SOLUTION KEY: PARABOLIC GROWTH OF A VOID BY VACANCY DIFFUSION

Question

A spherical void of radius R0 lies in a dislocation-free Czochralski silicon crystal held at 1100 °C. Far from the void the vacancy concentration has the constant value C∞, above the equilibrium value Ceq. Show by two different methods that, with capillarity neglected,

  R² = R0² + 2D_VΩ(C∞ − Ceq)t.

State what each method assumes, and evaluate the law for a model crystal.

Notation and common premises

R(t) is the void radius, r the distance from its centre, D_V the vacancy diffusivity and Ω the atomic volume, which is the volume per lattice site. Concentrations are numbers per volume. The excess is Δ = C∞ − Ceq. The notation ∫[a→b] means an integral from a to b.

Both derivations use these premises:

(i) The temperature is uniform and steady, so D_V and Ceq are constants.
(ii) Vacancies obey Fick's law with an isotropic D_V. They are neither created nor destroyed in the crystal around the void, and self-interstitials are left out.
(iii) The void is isolated and stays spherical. Its surface exchanges vacancies fast enough to hold C(R,t) = Ceq.
(iv) The lattice does not move or relax, so a void of volume V replaces V/Ω lattice sites.
(v) Vacancies are dilute: ΩC∞ ≪ 1 and ΩCeq ≪ 1.

(a) First derivation: steady field and flux at the surface [6 marks]

Step 1. The field. In the quasi-steady approximation the time derivative in the diffusion equation is dropped, and the concentration at each instant is the steady field belonging to the current radius:

  (1/r²) d/dr (r² dC/dr) = 0.

One integration gives r² dC/dr = A, and a second gives C = B − A/r. The condition C → C∞ as r → ∞ fixes B = C∞. The condition C(R) = Ceq fixes A = RΔ. Hence

  C(r) = C∞ − Δ R/r.

Step 2. The arrival rate. The gradient at the surface is Δ/R. It points outward, so vacancies flow inward with flux D_V Δ/R. Over the area 4πR² the number arriving per unit time is

  4πR² · D_V Δ/R = 4πR D_V Δ.

Step 3. The balance. When the surface advances by dR, it takes in 4πR² dR/Ω sites. A fraction ΩCeq of them is already vacant, so the diffusing vacancies must supply the rest:

  (1 − ΩCeq) (4πR²/Ω) dR/dt = 4πR D_V Δ.

By premise (v) the first factor is replaced by 1, which leaves

  R dR/dt = D_V Ω Δ.

Step 4. Integration. The right-hand side is constant. Since R dR/dt = ½ d(R²)/dt, integration from R0 at time 0 gives

  R² = R0² + 2D_VΩ(C∞ − Ceq)t.

This is the required law.

(b) Second derivation: time-dependent field and a count over the whole crystal [8 marks]

This method keeps the time derivative and does not use the flux at the void surface. It finds a solution of the full moving-boundary problem, fixes its growth constant by conservation, and then takes the dilute limit.

Step 1. Similarity variable. Let τ be a clock that reads zero when the void has zero radius and the concentration is C∞ everywhere. Seek a solution that depends on r and τ through

  s = r / (2√(D_V τ)),  with R = 2λ√(D_V τ),

where λ is a positive constant to be found. The void surface is then at s = λ. The diffusion equation

  ∂C/∂τ = D_V (∂²C/∂r² + (2/r) ∂C/∂r)

becomes, with primes for d/ds,

  C″ + 2(s + 1/s) C′ = 0.

Its first integral is C′ = constant · e^(−s²)/s². Define

  F(s) = ∫[s→∞] e^(−u²)/u² du = e^(−s²)/s − √π erfc(s),

where the second form follows by integration by parts. The solution with C = Ceq at s = λ and C → C∞ at infinity is

  C = C∞ − Δ F(s)/F(λ).

Step 2. Conservation. At clock time τ the void has volume V = (4/3)πR³ and replaces V/Ω sites. The same region held VC∞ vacancies at τ = 0. The difference was drawn from the crystal outside:

  V (1/Ω − C∞) = ∫[R→∞] 4πr² (C∞ − C) dr.

Insert the solution and divide by (4/3)π(2√(D_V τ))³:

  λ³ (1/Ω − C∞) = (3Δ/F(λ)) ∫[λ→∞] s² F(s) ds.

Since F′ = −e^(−s²)/s², and s³F(s) → 0 at infinity, integration by parts gives

  3 ∫[λ→∞] s² F(s) ds = −λ³F(λ) + ∫[λ→∞] s e^(−s²) ds = −λ³F(λ) + ½ e^(−λ²).

The term −λ³Δ moves to the left, where −C∞ + Δ = −Ceq. Therefore

  λ³ (1/Ω − Ceq) = ½ Δ e^(−λ²) / F(λ).

With the dimensionless supersaturation σ = ΩΔ/(1 − ΩCeq) this reads

  σ = 2λ³ e^(λ²) F(λ) = 2λ² [1 − √π λ e^(λ²) erfc(λ)].  (*)

Step 3. One growth constant for each supersaturation. The substitution w = u² − λ² in the integral for F(λ) turns (*) into

  σ = ∫[0→∞] e^(−w) / [(1 + w/λ²) √(1 + w/λ²)] dw.

For each w > 0 the integrand rises with λ. The integral therefore rises steadily, from 0 as λ → 0 to 1 as λ → ∞. The condition ΩC∞ < 1 is equivalent to σ < 1, so each σ between 0 and 1 has one λ, and λ → 0 as σ → 0.

Step 4. A finite starting radius. Set t = 0 when the radius is R0, so that τ = t + R0²/(4λ²D_V). Then R² = 4λ²D_V τ becomes

  R² = R0² + 4λ² D_V t.

The growth is thus parabolic for every σ between 0 and 1, before any dilute limit is taken.

Step 5. The dilute limit. As λ → 0 the bracket in (*) tends to 1, so 2λ²/σ → 1. As ΩCeq → 0 as well, σ/(ΩΔ) → 1. Thus 4λ² may be replaced by 2ΩΔ to leading order, and

  R² = R0² + 2D_VΩ(C∞ − Ceq)t.

This agrees with part (a).

The next term shows the cost of the limit. From (*), 2λ²/σ = 1 + √π λ + O(λ²), and to leading order λ = √(σ/2). Hence

  4λ²D_V = 2D_Vσ [1 + √(πσ/2) + O(σ)].

The leading correction is positive: at small σ the time-dependent field feeds the void slightly faster than the steady one.

The growth rate of R² from (*) is compared with the steady-field rate 2D_Vσ and with the leading correction to it, all divided by 2D_Vσ and plotted against σ. The full ratio 2λ²/σ depends on σ alone and falls towards 1 as σ decreases. Towards larger σ it rises above the steady value, and eventually also clearly above the leading correction.

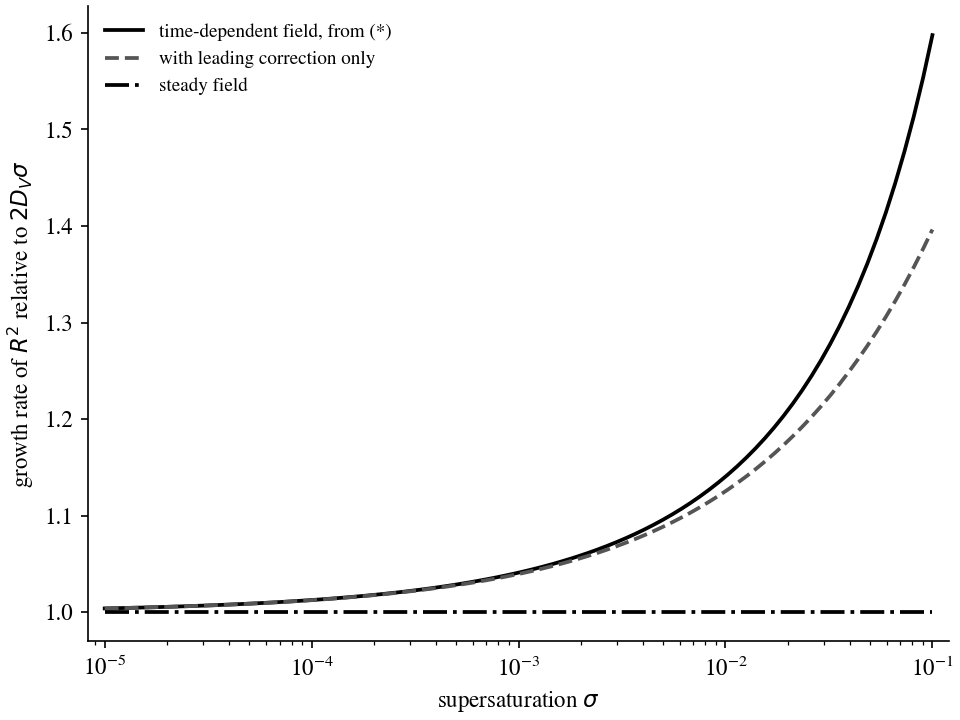

(c) What each route assumes [3 marks]

Both routes need premises (i) to (v) and a constant C∞. They differ in three respects.

Time dependence. The first route assumes that the field is steady at every instant. The second solves the time-dependent equation and obtains the same growth law as σ → 0. It also recovers the steady profile near the void. At a fixed ratio r/R, s = λr/R tends to zero with λ, F(s) approaches 1/s, and F(s)/F(λ) tends to R/r.

Initial field. The first route assigns the profile C∞ − ΔR0/r to the crystal at t = 0. The second assigns the similarity profile left by growth from zero radius in a uniform crystal. For any other initial field, neither derivation describes the transient.

Sign of the excess. The first route allows Δ < 0. The void then shrinks, and the law gives R = 0 at t = R0²/(2D_VΩ|Δ|). The second route describes growth, because the right-hand side of (*) is positive for every λ > 0.

(d) Evaluation for a model crystal [3 marks]

The model crystal is held at 1100 °C for 3600 s and contains a void with R0 = 50 nm. The assumed parameters at this temperature are

  D_V = 10⁻⁵ cm²/s
  Ω = 0.02 nm³
  C∞ = 3 × 10¹⁴ cm⁻³
  Ceq = 10¹⁴ cm⁻³

The results below belong to this model.

Radius. The dimensionless excess is ΩΔ = 4.00 × 10⁻⁹. The increase of R² is 2D_VΩΔt = 28800 nm², and the final radius is

  R = 177 nm.

Effect of the quasi-steady step. Solving (*) numerically for this σ gives a growth rate of R² that exceeds 2D_VΩΔ by the fraction 7.9 × 10⁻⁵.

Effect of the starting size. The increase of R² does not depend on R0. A second isolated void that starts at 100 nm ends at 197 nm. The difference between the two radii falls from 50 nm to 20.1 nm. The cause is the relation R₂ − R₁ = (R₂² − R₁²)/(R₂ + R₁): the numerator is constant while the denominator grows.

Condition for a constant C∞. The first void absorbs, in the dilute approximation,

  N = (4π/3)(R³ − R0³)/Ω = 1.13 × 10⁹ vacancies.

If the crystal holds n such voids per volume, they remove nN vacancies per volume. A constant far concentration therefore requires nN ≪ Δ, which is n ≪ 1.76 × 10⁵ cm⁻³ in this model.

Condition for neglecting capillarity. Let the surface energy γ be isotropic, with the assumed value 1 J/m². Adding one vacancy enlarges the void by Ω and its area by (2/R)Ω, at a cost 2γΩ/R. Equilibrium with dilute vacancies, whose chemical potential is kT ln(C/Ceq), replaces the boundary value Ceq by

  Ceq exp[2γΩ/(RkT)].

In the first route the growth rate is proportional to C∞ minus this boundary value. At R = R0 the rate is therefore lowered by the fraction

  Ceq (exp[2γΩ/(R0kT)] − 1)/Δ = 0.022.

The fraction decreases as R grows, because the exponent varies as 1/R.

Final answer: R² = R0² + 2D_VΩ(C∞ − Ceq)t, which gives R = 177 nm for the model crystal after 3600 s.